# Constant excess charge and the energy-optimal write pulse

A spin-polarised current reverses a free layer once it exceeds a threshold $I_{c0}$. These notes derive the charge that a pulse must deliver above that threshold, the amplitude that minimises the Joule energy, and bounds on the error of both results.

## 1. Premises and conventions

SI units are used. The elementary charge $e$ and the magnitude $\gamma$ of the gyromagnetic ratio, in rad/(s T), are positive. Fields are written as $B=\mu_0H$.

**P1. Macrospin.** The free layer has volume $V$ and a uniform magnetisation $M_s\mathbf m$ of fixed magnitude. The unit vector $\mathbf m$ has polar angle $\theta$, measured from the film normal $\hat{\mathbf z}$, and azimuth $\varphi$.

**P2. Uniaxial energy.** The easy axis is $\hat{\mathbf z}$. The anisotropy field $B_k>0$ includes the shape contribution, and no other field acts. The energy and the effective field are

$$U=E_b\,(1-m_z^2),\qquad E_b=\tfrac12M_sB_kV,\qquad \mathbf B_{\rm eff}=-\frac{1}{M_sV}\frac{\partial U}{\partial\mathbf m}=B_k\cos\theta\;\hat{\mathbf z}.$$

**P3. Spin torque.** The reference layer is fixed along the $z$ axis. Each electron of the current $I$ transfers a transverse angular momentum of magnitude $\eta(\hbar/2)\sin\theta$, with a constant efficiency $\eta$. Positive current tilts $\mathbf m$ away from $+\hat{\mathbf z}$.

**P4. Dynamics.** The Landau–Lifshitz–Gilbert equation holds with a constant damping $\alpha>0$. The spin torque enters its Gilbert form as a damping-like term, with no field-like term.

**P5. Initial state.** The pulse starts at $t=0$ with $\theta=\theta_0$, where $0<\theta_0<\pi/2$. No thermal noise acts during or after the pulse.

**P6. Switching time.** The switching time $t_s$ is the first time at which $\theta=\pi/2$. The pulse lasts for this time.

**P7. Cost.** The junction has a resistance $R$ that depends on neither angle nor current. The write energy is its Joule heat,

$$E=R\int_0^{t_s}I^2\,dt .$$

## 2. Equation for the polar angle

The layer carries an angular momentum of magnitude $M_sV/\gamma$. By P3 it receives transverse angular momentum at the rate $(I/e)\,\eta(\hbar/2)\sin\theta$. The ratio of the two is the rate at which the spin torque turns $\mathbf m$. This rate is $(I/q_s)\sin\theta$, with

$$q_s=\frac{2eM_sV}{\gamma\hbar\eta}.\tag{1}$$

The charge $q_s$ is $e/\eta$ times the angular momentum of the layer counted in units of $\hbar/2$.

By P4 the equation of motion is

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m}+\frac{I}{q_s}\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}).\tag{2}$$

Use the right-handed triad $(\mathbf m,\mathbf e_\theta,\mathbf e_\varphi)$, in which $\hat{\mathbf z}=\cos\theta\,\mathbf m-\sin\theta\,\mathbf e_\theta$. The vectors in (2) become

$$\dot{\mathbf m}=\dot\theta\,\mathbf e_\theta+\dot\varphi\sin\theta\,\mathbf e_\varphi,\qquad \mathbf m\times\dot{\mathbf m}=\dot\theta\,\mathbf e_\varphi-\dot\varphi\sin\theta\,\mathbf e_\theta,$$

$$\mathbf m\times\hat{\mathbf z}=-\sin\theta\,\mathbf e_\varphi,\qquad \mathbf m\times(\mathbf m\times\hat{\mathbf z})=\sin\theta\,\mathbf e_\theta .$$

The last relation confirms the sign convention of P3. With $\omega_k=\gamma B_k$, the $\mathbf e_\theta$ and $\mathbf e_\varphi$ components of (2) are

$$\dot\theta=-\alpha\dot\varphi\sin\theta+\frac{I}{q_s}\sin\theta,\qquad \dot\varphi\sin\theta=\omega_k\sin\theta\cos\theta+\alpha\dot\theta .$$

Insert the second into the first and collect the terms in $\dot\theta$:

$$(1+\alpha^2)\,\dot\theta=\sin\theta\left(\frac{I}{q_s}-\alpha\omega_k\cos\theta\right).\tag{3}$$

The azimuth has dropped out. The magnetisation precesses about $\hat{\mathbf z}$ while its cone angle obeys a closed first-order equation.

## 3. Threshold current and scales

Define a current, a time and their product:

$$I_{c0}=\alpha\omega_kq_s=\frac{4e\alpha E_b}{\hbar\eta},\qquad \tau=\frac{1+\alpha^2}{\alpha\omega_k},\qquad Q_0=I_{c0}\tau=(1+\alpha^2)\,q_s .\tag{4}$$

The second form of $I_{c0}$ follows from (1) and $M_sB_kV=2E_b$. With the reduced current $i=I/I_{c0}$, equation (3) reads

$$\tau\dot\theta=\sin\theta\,(i-\cos\theta).\tag{5}$$

Three consequences follow.

- **Threshold.** Linearised about $\theta=0$, equation (5) gives $\theta\propto\exp[(i-1)t/\tau]$ at constant current. The initial pole is stable for $i<1$ and unstable for $i>1$. The range $I>I_{c0}$ is called the precessional regime.
- **Arrival at the equator.** For constant $i>\cos\theta_0$ the right side of (5) is positive on the whole interval from $\theta_0$ to $\pi/2$, so $t_s$ is finite. For $i\le\cos\theta_0$ the angle cannot rise above $\theta_0$.
- **Completion.** At zero current $\dot\theta$ is positive for $\pi/2<\theta<\pi$. A pulse that takes $\mathbf m$ past the equator by any amount is followed by relaxation to $\theta=\pi$. Hence $t_s$ is the infimum of the durations that reverse the layer at a given amplitude, which justifies P6.

## 4. Charge balance for any pulse shape

Multiply (5) by $I_{c0}\,dt/\sin\theta$:

$$(I-I_{c0}\cos\theta)\,dt=Q_0\,\frac{d\theta}{\sin\theta}=Q_0\,d\!\left(\ln\tan\frac\theta2\right).$$

The right side is a total differential, so its integral depends on the end points alone. Integrate from $\theta_0$ to $\pi/2$, where $\ln\tan(\theta/2)$ vanishes:

$$\int_0^{t_s}(I-I_{c0}\cos\theta)\,dt=Q,\qquad Q\equiv Q_0L,\qquad L\equiv\ln\cot\frac{\theta_0}{2}.\tag{6}$$

By (5), $I_{c0}\cos\theta$ is the current that balances the damping at the angle $\theta$. Equation (6) states that the charge delivered in excess of this balancing current is the same for every pulse that reaches the equator.

For a small initial angle, $\cot(\theta_0/2)=(2/\theta_0)(1-\theta_0^2/12+\dots)$, so

$$L=\ln\frac{2}{\theta_0}-\frac{\theta_0^2}{12}+O(\theta_0^4).$$

Dropping the term in $\theta_0^2$, and $\alpha^2$ against 1, gives

$$Q\simeq\frac{2eM_sV}{\gamma\hbar\eta}\,\ln\frac{2}{\theta_0}\qquad(\alpha\ll1,\ \theta_0\ll1).\tag{7}$$

At a given $\theta_0$ this charge contains neither the damping nor the anisotropy field.

## 5. Rectangular pulse: the constant-charge law

Let $I$ be constant. Put $u=\cos\theta$ and $u_0=\cos\theta_0$. Since $\dot u=-\dot\theta\sin\theta$, equation (5) becomes $\tau\dot u=-(1-u^2)(i-u)$, and therefore

$$t_s=\tau\int_0^{u_0}\frac{du}{(1-u^2)(i-u)}.\tag{8}$$

Now take $i>1$. In (6) write $I-I_{c0}u=(I-I_{c0})+I_{c0}(1-u)$:

$$(I-I_{c0})\,t_s=Q-I_{c0}\int_0^{t_s}(1-u)\,dt=Q_0\,(L-D),\tag{9}$$

where $D$ is the remaining time integral divided by $\tau$. Change its variable as in (8). The factor $1-u$ cancels:

$$D(i)=\int_0^{u_0}\frac{du}{(1+u)(i-u)}.$$

Split the integrand into partial fractions,

$$\frac{1}{(1+u)(i-u)}=\frac{1}{i+1}\left(\frac{1}{1+u}+\frac{1}{i-u}\right),$$

and integrate each term:

$$D(i)=\frac{1}{i+1}\,\ln\frac{i\,(1+u_0)}{i-u_0}.\tag{10}$$

Equations (9) and (10) give the switching time in closed form:

$$t_s=\tau\,\frac{L-D(i)}{i-1}.\tag{11}$$

**Size of $D$.** The integrand of $D$ is positive and decreases with $i$. Thus $D$ is positive, falls with $i$ and grows with $u_0$. Setting $u_0=1$ gives an upper bound that is free of the initial angle:

$$0<D(i)<D_0(i)\equiv\frac{1}{i+1}\,\ln\frac{2i}{i-1}.$$

Divide (9) by $Q$ and apply this bound:

$$1-\frac{D_0(i)}{L}<\frac{(I-I_{c0})\,t_s}{Q}<1 .\tag{12}$$

The lower limit tends to 1 in two cases. At fixed $i>1$ and $\theta_0\to0$, $L$ diverges while $D_0$ stays fixed. At fixed $\theta_0$ and $i\to\infty$, $D_0$ tends to zero. In either case

$$\boxed{(I-I_{c0})\,t_s\simeq Q}\qquad\text{for } I>I_{c0},\ \ D_0(i)\ll L.\tag{13}$$

This is the **constant-charge law**. Its relative error is $D/L$, which at fixed current falls as the inverse of $\ln(2/\theta_0)$. At twice the threshold the bound is $D_0(2)=\tfrac23\ln2$ = 0.462.

Under (13), a plot of $I$ against $1/t_s$ is a straight line with intercept $I_{c0}$ and slope $Q$. By (12), a pulse of duration $Q/(I-I_{c0})$ is longer than $t_s$, so it does reverse the layer.

## 6. Energy optimum under the constant-charge law

For a rectangular pulse P7 gives $E=RI^2t_s$. Eliminate $t_s$ with (13), and call the resulting energy $E_Q$:

$$E_Q=RQ\,\frac{I^2}{I-I_{c0}}=RI_{c0}Q\,\frac{i^2}{i-1}.\tag{14}$$

This function diverges as $i\to1$, where the pulse becomes long. It also diverges as $i\to\infty$, where the power grows as $i^2$ and the duration falls as $1/i$.

The identity $i^2=4(i-1)+(i-2)^2$ separates it into a constant and a non-negative part:

$$E_Q=4RI_{c0}Q\left[1+\frac{(i-2)^2}{4(i-1)}\right].$$

For $i>1$ the second term in the bracket vanishes at $i=2$ and is positive elsewhere. The minimum is therefore

$$\boxed{I_{\rm opt}=2I_{c0},\qquad t_{\rm opt}=\frac{Q}{I_{c0}}=\tau L,\qquad E_{\rm opt}=4RI_{c0}Q.}\tag{15}$$

The optimal pulse carries the total charge $I_{\rm opt}t_{\rm opt}=2Q$. One half is the threshold part $I_{c0}t_{\rm opt}$, and the other half is the excess charge.

**Width of the minimum.** Substitute $I=I_{c0}+Q/t_s$ to express the energy through the duration:

$$E_Q=R\left(I_{c0}^2t_s+2I_{c0}Q+\frac{Q^2}{t_s}\right)=E_{\rm opt}\,\frac{(1+x)^2}{4x},\qquad x=\frac{t_s}{t_{\rm opt}}.\tag{16}$$

The last form is unchanged under $x\to1/x$. Halving the duration ($i=3$) or doubling it ($i=3/2$) multiplies the energy by $9/8$.

## 7. Energy optimum with the full switching time

Now keep $D$. Define $\varepsilon=E/(RI_{c0}Q_0)=i^2t_s/\tau$. By (8), for every $i>u_0$,

$$\varepsilon(i)=\int_0^{u_0}\frac{i^2}{i-u}\,\frac{du}{1-u^2}.$$

The factor that contains the current has the derivatives

$$\frac{\partial}{\partial i}\frac{i^2}{i-u}=\frac{i\,(i-2u)}{(i-u)^2},\qquad \frac{\partial^2}{\partial i^2}\frac{i^2}{i-u}=\frac{2u^2}{(i-u)^3}.$$

The second derivative is positive for $0<u\le u_0$, so $\varepsilon$ is strictly convex. The first is positive for all $u<u_0$ once $i\ge2u_0$, so $\varepsilon$ rises there. As $i\to u_0$ the integral diverges at its upper limit. Hence there is a single minimum, at a current $i_*$ with

$$u_0<i_*<2u_0<2 .$$

For $i>1$, equation (11) gives $\varepsilon=i^2(L-D)/(i-1)$. Differentiate, with a prime for $d/di$:

$$\varepsilon'=\frac{i}{(i-1)^2}\Big[(i-2)(L-D)-i(i-1)D'\Big],\qquad D'=-\frac{1}{i+1}\left[D+\frac{u_0}{i\,(i-u_0)}\right].$$

A minimum in the precessional regime therefore satisfies

$$(i_*-2)\,\big[L-D(i_*)\big]=i_*(i_*-1)\,D'(i_*).\tag{17}$$

**Limit of a small initial angle.** Fix any $i$ between 1 and 2 and let $\theta_0\to0$. Then $D$ and $D'$ stay finite while $L$ diverges, so $\varepsilon'$ becomes negative at that $i$. The minimum then lies between that $i$ and 2, which proves $i_*\to2$.

To find the leading shift, set $i_*=2$ and $u_0=1$ on the right side of (17). The slope there is

$$D_0'(2)=-\frac13\left(\frac23\ln2+\frac12\right)=-\frac{3+4\ln2}{18}.$$

Dividing by $L-D=L\,[1+O(1/L)]$ gives

$$i_*=2-\frac{3+4\ln2}{9L}+O(L^{-2}).\tag{18}$$

The current $2I_{c0}$ of (15) is the limit of the full optimum for large $L$, and it is approached from below.

## 8. A lower bound for every pulse shape

Let $i(t)$ be any bounded waveform that reaches the equator. Start from the identity

$$i^2=(i-2\cos\theta)^2+4\cos\theta\,(i-\cos\theta).$$

By (5), $(i-\cos\theta)\,dt=\tau\,d\theta/\sin\theta$. The last term times $dt$ is thus the total differential $4\tau\,d(\ln\sin\theta)$. Integrate over the pulse and multiply by $RI_{c0}^2$:

$$E=4RI_{c0}Q_0\ln\frac{1}{\sin\theta_0}+RI_{c0}^2\int_0^{t_s}(i-2\cos\theta)^2\,dt .\tag{19}$$

The remaining integral is non-negative. Since $\cot(\theta_0/2)=(1+u_0)/\sin\theta_0$, the logarithm equals $L-\ln(1+u_0)$, and

$$E\ge E_{\rm low}\equiv4RI_{c0}Q_0\,\big[L-\ln(1+u_0)\big].\tag{20}$$

No larger bound holds for all waveforms. To see this, take $i=2\cos\theta+\delta$ with $\delta>0$. Equation (5) then gives $\tau\dot\theta\ge\delta\sin\theta$, so $t_s\le\tau L/\delta$. The integral in (19) is at most $\delta\tau L$ and vanishes as $\delta\to0$. The energy thus approaches $E_{\rm low}$ when the current is held at twice the balancing current at each angle.

Let $E_*$ be the least energy of a rectangular pulse, reached at $i_*$. The results so far order as

$$E_{\rm low}<E_*<E(i=2)=4RI_{c0}Q_0\,[L-D(2)]<E_{\rm opt}.$$

The first inequality is strict because a constant $i$ cannot follow $2\cos\theta$. The second holds because $i_*<2$, and the third because $D>0$. Divide by $E_{\rm opt}$ and use $1+u_0<2$:

$$1-\frac{\ln2}{L}<\frac{E_{\rm low}}{E_{\rm opt}}<\frac{E_*}{E_{\rm opt}}<1 .\tag{21}$$

Under P1–P7, $4RI_{c0}Q$ is therefore an upper bound on the least write energy. No choice of amplitude or shape undercuts it by a fraction larger than $\ln2/L$.

## 9. Dependence on the damping

Hold $M_s$, $V$, $B_k$, $\eta$, $R$ and $\theta_0$ fixed. Inserting (4) into (15) gives

$$E_{\rm opt}=4R\,\alpha(1+\alpha^2)\,\omega_kq_s^2L,\qquad t_{\rm opt}=\frac{(1+\alpha^2)L}{\alpha\omega_k},\qquad E_{\rm opt}\,t_{\rm opt}=4RQ^2 .\tag{22}$$

For $\alpha\ll1$ the threshold current and the optimal energy are proportional to $\alpha$, and the optimal duration is proportional to $1/\alpha$. Lower damping saves energy at the optimum and lengthens the pulse by the same factor.

Suppose instead that the write must meet a deadline, $t_s\le t_d$. Before the equator is reached $\cos\theta>0$, so (6) gives $\int I\,dt>Q$. The Cauchy–Schwarz inequality gives $\left(\int I\,dt\right)^2\le t_s\int I^2dt$. With $Q>q_sL$ these combine to

$$E>\frac{RQ^2}{t_s}>E_d\equiv\frac{R\,(q_sL)^2}{t_d}.\tag{23}$$

The floor $E_d$ holds for every waveform and does not contain $\alpha$.

## 10. Numerical illustration: a low-damping Heusler free layer

The free layer is modelled as a perpendicularly magnetised disc. All parameters in the following table are assumed round values. The results belong to this model and to no particular Heusler compound.

| Assumed parameter | Value |
|---|---|
| Diameter | 40 nm |
| Thickness | 1.5 nm |
| Magnetisation $M_s$ | 800 kA/m |
| Anisotropy field $B_k$ | 0.3 T |
| Damping $\alpha$ | 0.003 |
| Efficiency $\eta$ | 0.6 |
| $g$ factor, with $\gamma=g\mu_B/\hbar$ | 2 |
| Resistance $R$ | 5000 Ω |

**Initial angle.** At $T$ = 300 K the barrier is $\Delta=E_b/k_BT$ = 54.6. In the harmonic approximation to the well, the Boltzmann weight $\sin\theta\,\exp(-\Delta\sin^2\theta)\,d\theta$ becomes $\theta\exp(-\Delta\theta^2)\,d\theta$, with

$$\langle\theta^2\rangle=\frac{\int_0^\infty\theta^3\exp(-\Delta\theta^2)\,d\theta}{\int_0^\infty\theta\exp(-\Delta\theta^2)\,d\theta}=\frac1\Delta .$$

We follow the single trajectory that starts at this root-mean-square angle, $\theta_0=\Delta^{-1/2}$ = 0.135 rad. Then $L$ = 2.69.

**Scales.** Equations (1) and (4) give $q_s$ = 43.4 fC, $I_{c0}$ = 6.87 µA and $\tau$ = 6.32 ns. The charge in (6) is $Q$ = 116.9 fC. Its small-angle, low-damping form (7) gives 116.9 fC.

**Constant-charge optimum.** By (15),

- $I_{\rm opt}$ = 13.7 µA,
- $t_{\rm opt}$ = 17.0 ns,
- $E_{\rm opt}$ = 16.1 fJ.

**Comparison with the full solution.** In the next table $t_s$ comes from (11), $E=RI^2t_s$, and $E_Q$ comes from (14).

| $i$ | $I$ (µA) | $t_s$ (ns) | $(I-I_{c0})t_s/Q$ | $E$ (fJ) | $E_Q$ (fJ) |
|---|---|---|---|---|---|
| 3/2 | 10.3 | 25.1 | 0.737 | 13.3 | 18.1 |
| 2 | 13.7 | 14.1 | 0.830 | 13.3 | 16.1 |
| 3 | 20.6 | 7.64 | 0.899 | 16.2 | 18.1 |
| 5 | 34.4 | 4.01 | 0.944 | 23.7 | 25.1 |
| 10 | 68.7 | 1.84 | 0.973 | 43.4 | 44.6 |

From the first row to the last, the switching time falls by a factor of 13.6, while the excess charge rises by a factor of 1.32.

Solving (17) gives $i_*$ = 1.71; the first-order form (18) gives 1.76. The best rectangular pulse lasts 18.9 ns and costs $E_*$ = 13.0 fJ. Driving at $2I_{c0}$ until the equator is reached costs 2.5 % more than this.

The bound (20) for shaped pulses is $E_{\rm low}$ = 12.0 fJ. The ratios $E_{\rm low}/E_{\rm opt}$ = 0.744 and $E_*/E_{\rm opt}$ = 0.810 lie between $1-\ln2/L$ = 0.742 and 1, as (21) requires.

Compared with the constant-charge estimate $E_Q$, the full energy $E$ of a rectangular pulse is lower at every amplitude and most of all near threshold, as the plot against $i$ shows for the assumed parameters and $\theta_0$ = 0.135 rad. The minimum moves from 16.1 fJ at $i=2$ to 13.0 fJ at $i_*$ = 1.71. It is shallow and lies only 1.1 fJ above the bound $E_{\rm low}$ that holds for every pulse shape.

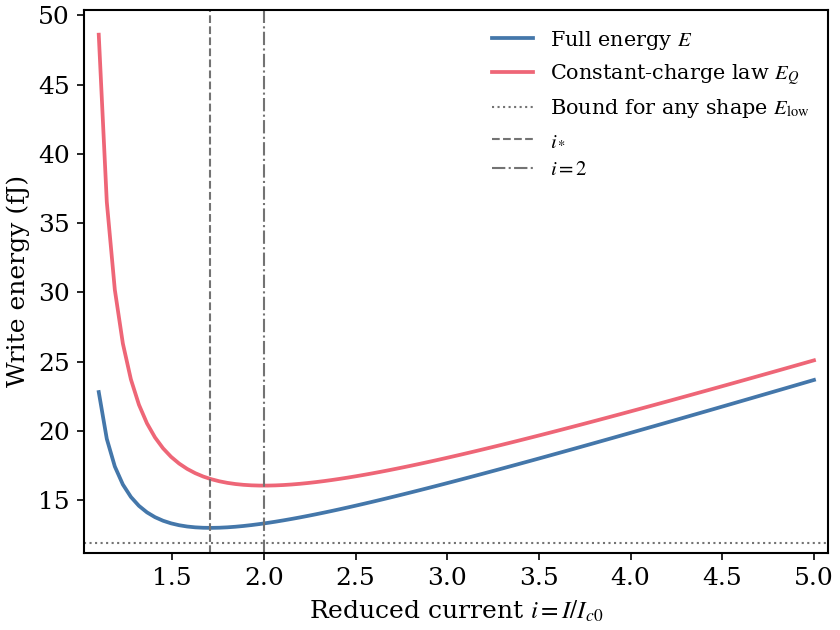

**With a deadline.** Require a switching time of $t_d$ = 2 ns, shorter than $t_{\rm opt}$. Equation (11) then calls for $i$ = 9.26, a current of 63.6 µA, and the rectangular pulse costs 40.5 fJ. The floor (23) is $E_d$ = 34.1 fJ. At this deadline, further reduction of the damping and shaping of the pulse can together save no more than the difference, 6.3 fJ.